A wrong burn-in time for Weibull early failures, and its repair

The attempt in section 2 is wrong, and so is the burn-in time it reaches. At each "Predict", write down your answer before reading on.

1. The problem

Tantalum capacitors on a chip test board must serve a mission of M = 1000 h, each with a failure probability of at most F = 0.10 %. Model the life of a capacitor by a Weibull law with shape b > 0 and scale H > 0. The probability of surviving to age t is

S(t) = exp[−(t/H)^b],

and the hazard, the failure rate among the survivors, is

h(t) = −d(ln S)/dt = b·t^(b−1)/H^b.   (1)

Ages are counted in hours of service. Assume that one hour of burn-in under stress ages a part as much as A hours of service and leaves b unchanged. Parts that fail during burn-in are removed. The survivors start the mission at the equivalent age t, after a time t/A under stress. Their probability of failing in the mission is

P(t) = 1 − S(t+M)/S(t) = 1 − exp[−D(t)],   (2)

where D is the integral of the hazard from t to t+M:

D(t) = [(t+M)^b − t^b]/H^b.   (3)

The task is to find the least t ≥ 0 for which P(t) ≤ F.

Take an assumed acceleration factor A = 250 and two model lots with assumed parameters:

Lot X: b = 1.5, H = 4.0 × 10⁵ h.
Lot Y: b = 0.5, H = 1.0 × 10⁷ h.

All numerical results below belong to these models.

2. The wrong attempt

Some capacitors of lot X fail early, so a burn-in is planned for that lot as follows.

Line 1. For t ≫ M the hazard changes little during the mission, so D ≈ M·h(t). For small D, equation (2) gives P ≈ D. Hence

P(t) ≈ b·M·t^(b−1)/H^b.

Line 2. Setting this equal to F and solving for t gives

t₀ = [b·M/(F·H^b)]^(1/(1−b)).   (4)

Line 3. Burn-in removes the weak parts, so the target is met for t ≥ t₀, and a longer burn-in adds margin.

Line 4. For lot X, t₀ = 2.84 × 10⁴ h. This is 28.4 times M, so the condition t ≫ M is satisfied. Doubling it for margin gives t = 5.69 × 10⁴ h.

Wrong answer: lot X needs at least 114 h under stress, and 228 h puts it safely inside the target.

3. The symptom

Predict: if the allowed failure probability is halved, should the required burn-in become longer or shorter? What does equation (4) say for lot X?

Any age that meets the tighter target also meets the looser one, so the least sufficient burn-in cannot become shorter. Yet equation (4) gives t₀ ∝ F^(1/(b−1)), which is F² for b = 3/2. Halving F cuts t₀ to a quarter, or 28.4 h under stress. A formula that asks for less screening to reach a stricter target cannot be giving the least sufficient burn-in.

Predict: put t = 0, t₀ and 2t₀ into equations (2) and (3). Which gives the smallest mission failure probability?

No burn-in: P = 0.0125 %.
Burn-in to t₀: P = 0.101 %.
Burn-in to 2t₀: P = 0.142 %.

The untreated lot has the smallest value and already meets the target. Both burned-in lots miss it, and the supposed margin widens the miss.

4. The faulty line

Predict: which of the four lines first says something false?

It is line 3. Line 1 holds for either lot under its stated conditions, and line 2 solves its equation correctly for b ≠ 1. The requirement, however, is an inequality. In the approximation of line 1 it reads

t^(b−1) ≤ F·H^b/(b·M).

For b < 1 the left side falls with t, and the solution is t ≥ t₀. For b > 1 the left side rises with t, and the solution is t ≤ t₀. Line 3 took the direction that belongs to b < 1 and used it at b = 1.5.

For lot X, then, t₀ approximates the greatest starting age that still meets the target. Solving P(t) = F numerically with equations (2) and (3) puts that age at 2.80 × 10⁴ h. The check t₀ ≫ M could not reveal the slip, because it concerns how much the hazard changes during the mission and says nothing about the sign of that change.

5. The mended derivation

Define L = −ln(1−F). By equation (2), the target P ≤ F is the same as D ≤ L. Before solving for t, find which way D moves.

Predict: what decides the sign of dD/dt?

Differentiating equation (3) gives, for t > 0,

dD/dt = h(t+M) − h(t) = (b/H^b)·[(t+M)^(b−1) − t^(b−1)].   (5)

Since t+M > t, this has the sign of b − 1. There are three cases.

Case b > 1. D rises with t, so its least value is D(0) = (M/H)^b. If this is at most L, the answer is t = 0. If it exceeds L, no burn-in meets the target.

Case b = 1. D equals M/H at every age, so burn-in changes nothing. The target is met at t = 0 or not at all, and the exponent in equation (4) is undefined.

Case b < 1. D falls with t. It tends to zero, because D(t) < M·h(t) and h tends to zero. If (M/H)^b ≤ L, no burn-in is needed. Otherwise there is a single age t* with D(t*) = L, and the target is met for t ≥ t*.

Predict: in this last case, does equation (4) lie above or below t*?

A falling hazard is bounded over the mission by its values at the two ends, so

M·h(t*+M) < L < M·h(t*).

Define t₁ by M·h(t₁) = L, which gives

t₁ = [b·M/(L·H^b)]^(1/(1−b)).

The bounds become h(t*+M) < h(t₁) < h(t*). Because h falls, t* < t₁ < t*+M, or

t₁ − M < t* < t₁.   (6)

Next, L = F + F²/2 + … exceeds F, so t₁ < t₀. To first order in F,

t₁/t₀ = (F/L)^(1/(1−b)) ≈ 1 − F/[2(1−b)].   (7)

Thus t₀ lies above t* and is a sufficient burn-in. By (6) and (7), the excess is less than M plus a fraction of about F/[2(1−b)] of t₀. The mended result is

t* ≈ [b·M/(F·H^b)]^(1/(1−b)), for b < 1, F ≪ 1 − b and t* ≫ M.   (8)

Lot Y satisfies these conditions. Untreated, it has P = 0.995 % and misses the target. Equation (8) gives 25000 h, or 100 h under stress. The numerical root of D = L is t* = 24478 h, so the formula is high by 2.1 %. Burn-in to t₀ removes a fraction 1 − S(t₀) = 4.88 % of the lot and leaves P = 0.0990 %, inside the target. Here t₀ ∝ 1/F², so halving F multiplies the burn-in by four.

The starting age t is varied in the figure at a fixed mission of M = 1000 h, and the exact P from equations (2) and (3) is drawn for both lots beside the approximation M·h(t) of line 1, which it approaches for t ≫ M. The exact curves cross the target F at similar ages but in opposite directions. Lot Y (b = 0.5) falls through it at t* = 24478 h and meets it at every later age, whereas lot X (b = 1.5) rises through it at 2.80 × 10⁴ h, just short of its t₀, and misses it at every later age.

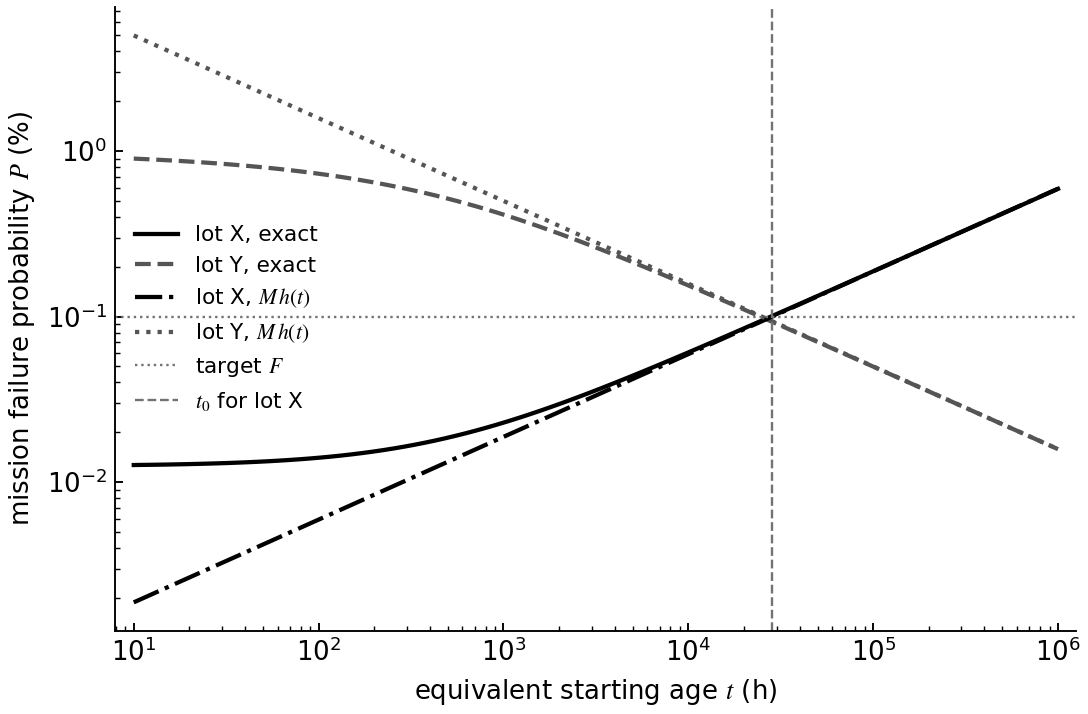

6. The size of the error

For lot X the correct burn-in is zero. The wrong plan spends 228 h under stress and destroys a fraction 1 − S(2t₀) = 5.22 % of the capacitors. The survivors fail in the mission with probability 0.142 % instead of 0.0125 %. That is 11.4 times the value for untreated parts and 1.42 times the allowed value.

Predict: tighten the target for lot X to F/10 = 0.010 %. Equation (4) now returns 284 h. Does that burn-in, or any other, meet the new target?

None does. The untreated value, 0.0125 %, already exceeds the new target, and by equation (5) every burn-in raises it. At the age returned by equation (4) it is 0.0163 %. Within this model the new target requires a shorter mission or a lot with a different life distribution.